# Why the second virial coefficients of H₂ and D₂ differ

## Premises and starting point

**Student:** If H₂ and D₂ interact through the same potential, the classical configuration integral does not contain the mass. Where can a difference between their second virial coefficients come from?

**Lecturer:** From the fact that kinetic and potential energy do not commute. Treat each molecule as a nonrelativistic particle of mass $m$. Let the pair potential $u(r)$ be spherical, the same for both isotopes, and independent of the rotational, vibrational and spin states. Let it be smooth for $r>0$, rise as an inverse power of $r$ at the origin and decay as a power faster than $r^{-3}$, with derivatives that behave like the derivatives of those powers. Use Boltzmann statistics, which means dividing the two-particle trace by $2!$ and omitting exchange. With $\beta=1/k_BT$ and molar volume $V_m$, define $B$ by

$$\frac{PV_m}{N_Ak_BT}=1+\frac{B(T)}{V_m}+\dots$$

**Student:** I need $B$ as a quantum trace before I accept any expansion in $\hbar$.

**Lecturer:** Let $Q_1$ and $Q_2$ be the partition functions of one and two molecules in a volume $V$, and $z$ the fugacity. The grand ensemble gives

$$\beta PV=zQ_1+z^2\left(Q_2-\tfrac12Q_1^2\right)+\dots,\qquad N=zQ_1+2z^2\left(Q_2-\tfrac12Q_1^2\right)+\dots$$

Eliminating $z$ yields $B=-N_AV(Q_2/Q_1^2-\tfrac12)$, taken at large $V$. The internal partition function appears squared in both $Q_2$ and $Q_1^2$, so it cancels.

Now split the pair into its centre of mass, of mass $2m$, and its relative motion, with reduced mass $\mu=m/2$ and Hamiltonian $H=-\hbar^2\nabla^2/2\mu+u$. Write $\lambda_M=h/\sqrt{2\pi Mk_BT}$ for the thermal wavelength of a mass $M$. Then $Q_1=V/\lambda_m^3$ and $Q_2=\tfrac12(V/\lambda_{2m}^3)\,\mathrm{Tr}\,e^{-\beta H}$. Since $\lambda_{2m}\lambda_\mu=\lambda_m^2$,

$$B=-\frac{N_A}{2}\int\left[W(\mathbf r)-1\right]d^3r,\qquad W(\mathbf r)=\lambda_\mu^3\,\langle\mathbf r|e^{-\beta H}|\mathbf r\rangle. \tag{1}$$

For free particles $W=1$. Replacing $W$ by $e^{-\beta u}$ gives the classical coefficient

$$B_{\rm cl}=-2\pi N_A\int_0^\infty\left(e^{-\beta u}-1\right)r^2\,dr. \tag{2}$$

## First derivation: the Bloch equation

**Student:** You cannot factor $e^{-\beta H}$ into a kinetic and a potential exponential, so how do you evaluate that matrix element?

**Lecturer:** Apply the operator to a plane wave and collect the failure to factor in a function $w(\mathbf r,\mathbf p,\beta)$:

$$\psi=e^{-\beta H}e^{i\mathbf p\cdot\mathbf r/\hbar}=e^{-\beta(p^2/2\mu+u)}\,e^{i\mathbf p\cdot\mathbf r/\hbar}\,w.$$

Inserting a complete set of plane waves in (1) gives

$$W=\frac{\lambda_\mu^3}{h^3}\int e^{-i\mathbf p\cdot\mathbf r/\hbar}\,\psi\,d^3p=e^{-\beta u}\langle w\rangle_p.$$

The factor $\lambda_\mu^3/h^3=(\beta/2\pi\mu)^{3/2}$ normalises the Maxwell distribution, so $\langle\cdot\rangle_p$ is a Maxwell average, with $\langle p_ip_j\rangle_p=\mu\delta_{ij}/\beta$.

The function $\psi$ obeys the Bloch equation $\partial\psi/\partial\beta=-H\psi$. On substitution the terms $p^2/2\mu$ and $u$ cancel between the two sides. Moving a gradient through $e^{-\beta u}$ turns it into $\mathbf D=\nabla-\beta\nabla u$, which leaves

$$\frac{\partial w}{\partial\beta}=\frac{i\hbar}{\mu}\,\mathbf p\cdot\mathbf D\,w+\frac{\hbar^2}{2\mu}\,\mathbf D^2w,\qquad w(\beta=0)=1. \tag{3}$$

**Student:** That looks no easier than the equation you started from.

**Lecturer:** Each term on the right now carries $\hbar$, so we can iterate. Put $w=1+\hbar w_1+\hbar^2w_2+\dots$, with $w_1$, $w_2$ and the higher terms zero at $\beta=0$. At first order $\partial_\beta w_1=-i\beta\,\mathbf p\cdot\nabla u/\mu$, hence

$$w_1=-\frac{i\beta^2}{2\mu}\,\mathbf p\cdot\nabla u.$$

At second order the first term of (3) acts on $w_1$ and the second acts on $1$:

$$\frac{\partial w_2}{\partial\beta}=\frac{\beta^2}{2\mu^2}\left[(\mathbf p\cdot\nabla)^2u-\beta(\mathbf p\cdot\nabla u)^2\right]+\frac{1}{2\mu}\left[\beta^2|\nabla u|^2-\beta\nabla^2u\right].$$

Integration over $\beta$ gives

$$w_2=\frac{\beta^3(\mathbf p\cdot\nabla)^2u}{6\mu^2}-\frac{\beta^4(\mathbf p\cdot\nabla u)^2}{8\mu^2}+\frac{\beta^3|\nabla u|^2}{6\mu}-\frac{\beta^2\nabla^2u}{4\mu}.$$

**Student:** But $w_1$ is imaginary and linear in $\hbar$. A virial coefficient has to be real.

**Lecturer:** It is also odd in $\mathbf p$, so its average vanishes. In (3), a step of one order in $\hbar$ brings one factor of $\mathbf p$, and a step of two orders brings none. By induction $w_n$ has parity $(-1)^n$ in $\mathbf p$, and all odd orders drop out of $W$.

In the average of $w_2$, the coefficient of $\beta^2\nabla^2u/\mu$ is $\tfrac16-\tfrac14=-\tfrac1{12}$. That of $\beta^3|\nabla u|^2/\mu$ is $\tfrac16-\tfrac18=\tfrac1{24}$. Therefore

$$W=e^{-\beta u}\left[1+\frac{\hbar^2\beta^2}{24\mu}\left(\beta|\nabla u|^2-2\nabla^2u\right)+O(\hbar^4)\right]. \tag{4}$$

**Student:** Two terms with opposite signs. I cannot tell whether $B$ goes up or down.

**Lecturer:** Their integrals are related. For a spherical potential $\nabla^2u=r^{-2}(r^2u')'$, and $r^2u'e^{-\beta u}$ vanishes at zero and at infinity by our premises. Integration by parts gives

$$\int_0^\infty e^{-\beta u}\,\nabla^2u\;r^2\,dr=\beta\int_0^\infty e^{-\beta u}\,u'^2\,r^2\,dr. \tag{5}$$

Under the integral, the round bracket in (4) thus becomes $-\beta u'^2$. Equation (1) supplies another minus sign and the factor $2\pi N_A$, and $24\mu=12m$. The result is

$$\boxed{B=B_{\rm cl}+B_{\rm q}+O(\hbar^4),\qquad B_{\rm q}=2\pi N_A\,\frac{\hbar^2\beta^3}{12m}\int_0^\infty u'(r)^2\,e^{-\beta u}\,r^2\,dr.} \tag{6}$$

The integrand is nonnegative and $u$ is not constant, so $B_{\rm q}>0$.

## Second derivation: fluctuating closed paths

**Student:** That coefficient came out of four competing fractions. Can you get it without the recursion and without momenta?

**Lecturer:** Yes, from the Feynman–Kac formula, which holds here because $u$ is continuous for $r>0$ and bounded below. It writes the trace of $e^{-\beta H}$ as an integral over closed paths $\mathbf r(s)$, with $0\le s\le1$ and $\mathbf r(1)=\mathbf r(0)$, weighted by $e^{-S}$, where

$$S=\frac{\mu}{2\beta\hbar^2}\int_0^1\left|\frac{d\mathbf r}{ds}\right|^2ds+\beta\int_0^1u(\mathbf r(s))\,ds.$$

Split each path into its centroid $\mathbf r_c=\int_0^1\mathbf r(s)\,ds$ and a fluctuation:

$$\mathbf r(s)=\mathbf r_c+\boldsymbol\eta(s),\qquad\boldsymbol\eta(s)=\sum_{n=1}^\infty\left(\mathbf a_n\cos2\pi ns+\mathbf c_n\sin2\pi ns\right).$$

By orthogonality of the sines and cosines, the kinetic part of $S$ is

$$S_0=\frac{\pi^2\mu}{\beta\hbar^2}\sum_{n=1}^\infty n^2\left(|\mathbf a_n|^2+|\mathbf c_n|^2\right).$$

Under the weight $e^{-S_0}$, the Cartesian components of the amplitudes are independent Gaussian variables of mean zero and variance $\beta\hbar^2/(2\pi^2\mu n^2)$.

**Student:** You have infinitely many Gaussian integrals. Their normalisation could hide a factor that depends on $\hbar$.

**Lecturer:** It does not depend on $u$, so the condition $W=1$ for free particles fixes it. Since $S_0$ does not contain the centroid, (1) becomes

$$B=-\frac{N_A}{2}\int\left[W_c(\mathbf r_c)-1\right]d^3r_c,\qquad W_c=\left\langle\exp\left[-\beta\int_0^1u(\mathbf r_c+\boldsymbol\eta)\,ds\right]\right\rangle_0, \tag{7}$$

where $\langle\cdot\rangle_0$ is the normalised Gaussian average. The width of the fluctuation follows from $\cos^2+\sin^2=1$ and $\sum n^{-2}=\pi^2/6$. At each $s$,

$$\langle\eta_i\eta_j\rangle_0=\ell^2\delta_{ij},\qquad\ell^2=\frac{\beta\hbar^2}{2\pi^2\mu}\sum_{n=1}^\infty\frac1{n^2}=\frac{\beta\hbar^2}{12\mu}. \tag{8}$$

Each power of $\boldsymbol\eta$ therefore counts as one power of $\hbar$. Expand the potential about the centroid, summing over repeated indices:

$$\int_0^1u(\mathbf r_c+\boldsymbol\eta)\,ds=u+\partial_iu\int_0^1\eta_i\,ds+\tfrac12\,\partial_i\partial_ju\int_0^1\eta_i\eta_j\,ds+\dots$$

**Student:** The linear term averages to zero, but it sits in an exponential. Its square is of order $\hbar^2$, and you must keep it.

**Lecturer:** It vanishes before any averaging, because $\int_0^1\boldsymbol\eta\,ds=0$ on each path by the definition of the centroid. Terms of odd degree average to zero, since the weight is even in $\boldsymbol\eta$. The quartic term and the square of the quadratic term are of order $\hbar^4$. That leaves one term at order $\hbar^2$:

$$W_c=e^{-\beta u}\left[1-\frac{\beta\ell^2}{2}\nabla^2u+O(\hbar^4)\right]. \tag{9}$$

Insert this in (7), with $\beta\ell^2/2=\hbar^2\beta^2/(12m)$:

$$B_{\rm q}=2\pi N_A\,\frac{\hbar^2\beta^2}{12m}\int_0^\infty e^{-\beta u}\,\nabla^2u\;r^2\,dr. \tag{10}$$

The integration by parts (5) turns (10) into (6). This time the coefficient came from the sum over modes.

**Student:** Then something is wrong. Equations (4) and (9) are different functions of position.

**Lecturer:** They are weights for different variables. $W$ refers to the separation of the molecules, which is one point on the path, and $W_c$ to the centroid of the path. Using $\nabla^2e^{-\beta u}=e^{-\beta u}(\beta^2|\nabla u|^2-\beta\nabla^2u)$, subtract them at the same argument:

$$W-W_c=\frac{\ell^2}{2}\,\nabla^2e^{-\beta u}+O(\hbar^4).$$

The difference is a divergence whose surface term vanishes, so both give the same $B$.

## The isotope difference

**Student:** Now where does the mass survive?

**Lecturer:** In the prefactor $1/m$ of (6). The classical term and the integral are common to both isotopes, so at equal temperature

$$\boxed{B(\mathrm H_2)-B(\mathrm D_2)=\left(1-\frac{m_{\mathrm H_2}}{m_{\mathrm D_2}}\right)B_{\rm q}(\mathrm H_2)+O(\hbar^4).} \tag{11}$$

To first order in $\hbar^2$ the difference is positive, and for a mass ratio of two it is half the quantum term of H₂. With the given masses 2.016 amu and 4.028 amu, the factor is 0.4995.

**Student:** A series in $\hbar^2$ needs a dimensionless parameter. What is it?

**Lecturer:** Write $u=\varepsilon\,v(x)$ with $x=r/\sigma$, where $\varepsilon$ is an energy and $\sigma$ a length. Then

$$\frac H\varepsilon=-\left(\frac{\Lambda}{2\pi}\right)^2\nabla_x^2+v(x),\qquad\Lambda=\frac{h}{\sigma\sqrt{m\varepsilon}}.$$

Mass and $\hbar$ enter through the de Boer parameter $\Lambda$, and our series is one in $\Lambda^2$. With $t=k_BT/\varepsilon$ and $b=2\pi N_A\sigma^3/3$, equations (2) and (6) give $B/b=B_0(t)+\Lambda^2B_1(t)+O(\Lambda^4)$, where

$$B_0=-\frac1t\int_0^\infty v'\,e^{-v/t}x^3\,dx,\qquad B_1=\frac{1}{16\pi^2t^3}\int_0^\infty v'^2\,e^{-v/t}x^2\,dx. \tag{12}$$

The first expression is (2) after one integration by parts.

For numbers, take a Lennard-Jones model, $v=4(x^{-12}-x^{-6})$, with the assumed parameters $\varepsilon/k_B$ = 37 K and $\sigma$ = 0.293 nm. All values below belong to this model. At $T$ = 110 K the integrals are $B_0$ = −0.124 and $B_1$ = 0.0513, and $b$ = 31.7 cm³/mol.

| Quantity | H₂ model | D₂ model |
|---|---|---|
| $\Lambda$ | 1.73 | 1.22 |
| $B_{\rm cl}$ in cm³/mol | -3.93 | -3.93 |
| $B_{\rm q}$ in cm³/mol | 4.87 | 2.44 |
| $B_{\rm cl}+B_{\rm q}$ in cm³/mol | 0.93 | -1.50 |

The first-order isotope difference is 2.43 cm³/mol, and at this temperature the two coefficients have opposite signs.

**Student:** I object twice. Your expansion parameter exceeds one, and for H₂ your correction exceeds the magnitude of the classical term.

**Lecturer:** The displacement in which we expanded has the width $\ell$, and (8) gives $\ell/\sigma=\Lambda/(2\pi\sqrt{6t})$. For the H₂ model at this temperature that ratio is 0.065.

As for the classical term, it is a difference of two larger contributions. In (2) the repulsive region $r<\sigma$ gives 26.9 cm³/mol, and the attractive region gives -30.8 cm³/mol. The quantum term is smaller in magnitude than either. Neither comparison bounds the $\hbar^4$ term, so truncation after $\hbar^2$ remains a premise of these numbers.

## The shift of the Boyle temperature

**Student:** The Boyle temperature $T_B$ is where $B$ vanishes. A positive $B_{\rm q}$ does not tell me which way it moves unless I know the slope.

**Lecturer:** We can prove the sign of the slope. Differentiating (2) gives

$$T\frac{dB_{\rm cl}}{dT}=-2\pi N_A\int_0^\infty\beta u\,e^{-\beta u}\,r^2\,dr,$$

and adding (2) itself gives

$$T\frac{dB_{\rm cl}}{dT}+B_{\rm cl}=2\pi N_A\int_0^\infty\left[1-(1+\beta u)e^{-\beta u}\right]r^2\,dr>0,$$

because $e^y>1+y$ for $y\ne0$. So $B_{\rm cl}$ rises through its zero $T_0$. Put $T_B=T_0+\delta T$, with $\delta T$ of order $\hbar^2$, and expand $B(T_B)=0$ to that order:

$$\delta T=-\frac{B_{\rm q}(T_0)}{B_{\rm cl}'(T_0)}=-\frac{\varepsilon}{k_B}\,\Lambda^2\,\frac{B_1(t_0)}{B_0'(t_0)}<0. \tag{13}$$

Here $t_0=k_BT_0/\varepsilon$, and the primes denote derivatives with respect to the temperature arguments. The shift is proportional to $1/m$, so the lighter isotope has the lower Boyle temperature.

In the model, $t_0$ = 3.418, which means $T_0$ = 126.5 K for both isotopes. There $B_1$ = 0.0413 and $B_0'$ = 0.237. The shift for H₂ is -19.2 K, giving $T_B$ = 107.2 K. For D₂ it is -9.6 K, giving 116.8 K. The two Boyle temperatures differ by 9.6 K, which is the magnitude of the H₂ shift times the mass factor in (11).

**Student:** Why not solve $B_{\rm cl}+B_{\rm q}=0$ directly?

**Lecturer:** For the H₂ model that root is 105.7 K. It agrees with (13) through order $\hbar^2$ and departs from it at order $\hbar^4$, where we have already dropped terms of $B$. Equation (13) is the result to the order derived.

Compared with the common classical coefficient, $B_{\rm cl}+B_{\rm q}$ lies higher at every temperature plotted, about twice as far for H₂ as for D₂, with $\varepsilon/k_B$ = 37 K and $\sigma$ = 0.293 nm held fixed. Both curves therefore cross zero below the classical $T_0$ = 126.5 K, the lighter isotope at the lower temperature. These crossings are the direct roots, so they differ slightly from the Boyle temperatures given by (13).

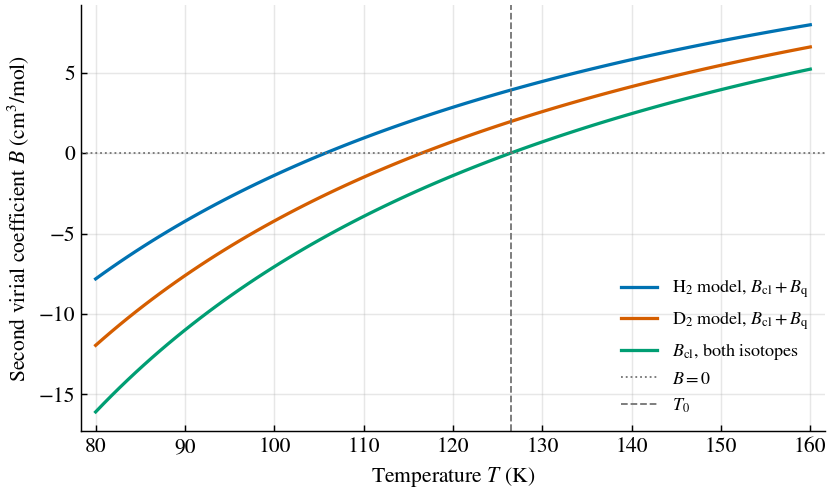

## What each route assumes

**Student:** Two derivations agree. Does that confirm the premises?

**Lecturer:** It checks the coefficient, but both routes start from (1) and share its premises: two-body nonrelativistic motion, Boltzmann statistics, and a spherical potential independent of the internal state. Both use the vanishing surface term in (5) to reach the form that shows the sign. Equation (11) adds the premise that the isotopes have the same potential, without which their classical terms need not cancel.

**Student:** What does the first route need beyond that?

**Lecturer:** It uses the completeness of plane waves and the Bloch equation. It assumes that $w$ can be expanded in powers of $\hbar$ at fixed $\mathbf r$, $\mathbf p$ and $\beta$, and that the series can be integrated term by term over momentum and position. The individual integrals converge: the Maxwell weight controls the polynomials in $\mathbf p$, and $e^{-\beta u}$ controls the inverse powers of $r$ in the core. In return it gives (4), the weight of the actual separation.

**Student:** And the second?

**Lecturer:** It uses the Feynman–Kac representation, with its Gaussian measure on closed paths. It assumes that $u$ can be replaced along a path by its Taylor series about the centroid, and that this series can be averaged and integrated term by term. That is a premise because Gaussian amplitudes are unbounded, whereas the Taylor series reaches no farther than the singularity at the origin. In return it gives (9), the weight of the centroid. Both routes produce a formal expansion at fixed temperature, and neither argument establishes its convergence.

**Student:** Both need a smooth potential. Could I still reach hard spheres by making the wall steeper at the end?

**Lecturer:** Take $u=\varepsilon(\sigma/r)^\nu$ with $\nu>3$, and substitute $y=\beta u$ in (6):

$$B_{\rm q}=\frac{\pi N_A\hbar^2\beta\sigma}{6m}\;\nu\,(\beta\varepsilon)^{1/\nu}\,\Gamma\!\left(2-\frac1\nu\right).$$

This grows without bound, in proportion to $\nu$, as the wall becomes hard. The coefficient of $\hbar^2$ has no finite hard-sphere limit, so smoothness of the potential is a premise of (6), of the isotope difference (11) and of the Boyle shift (13).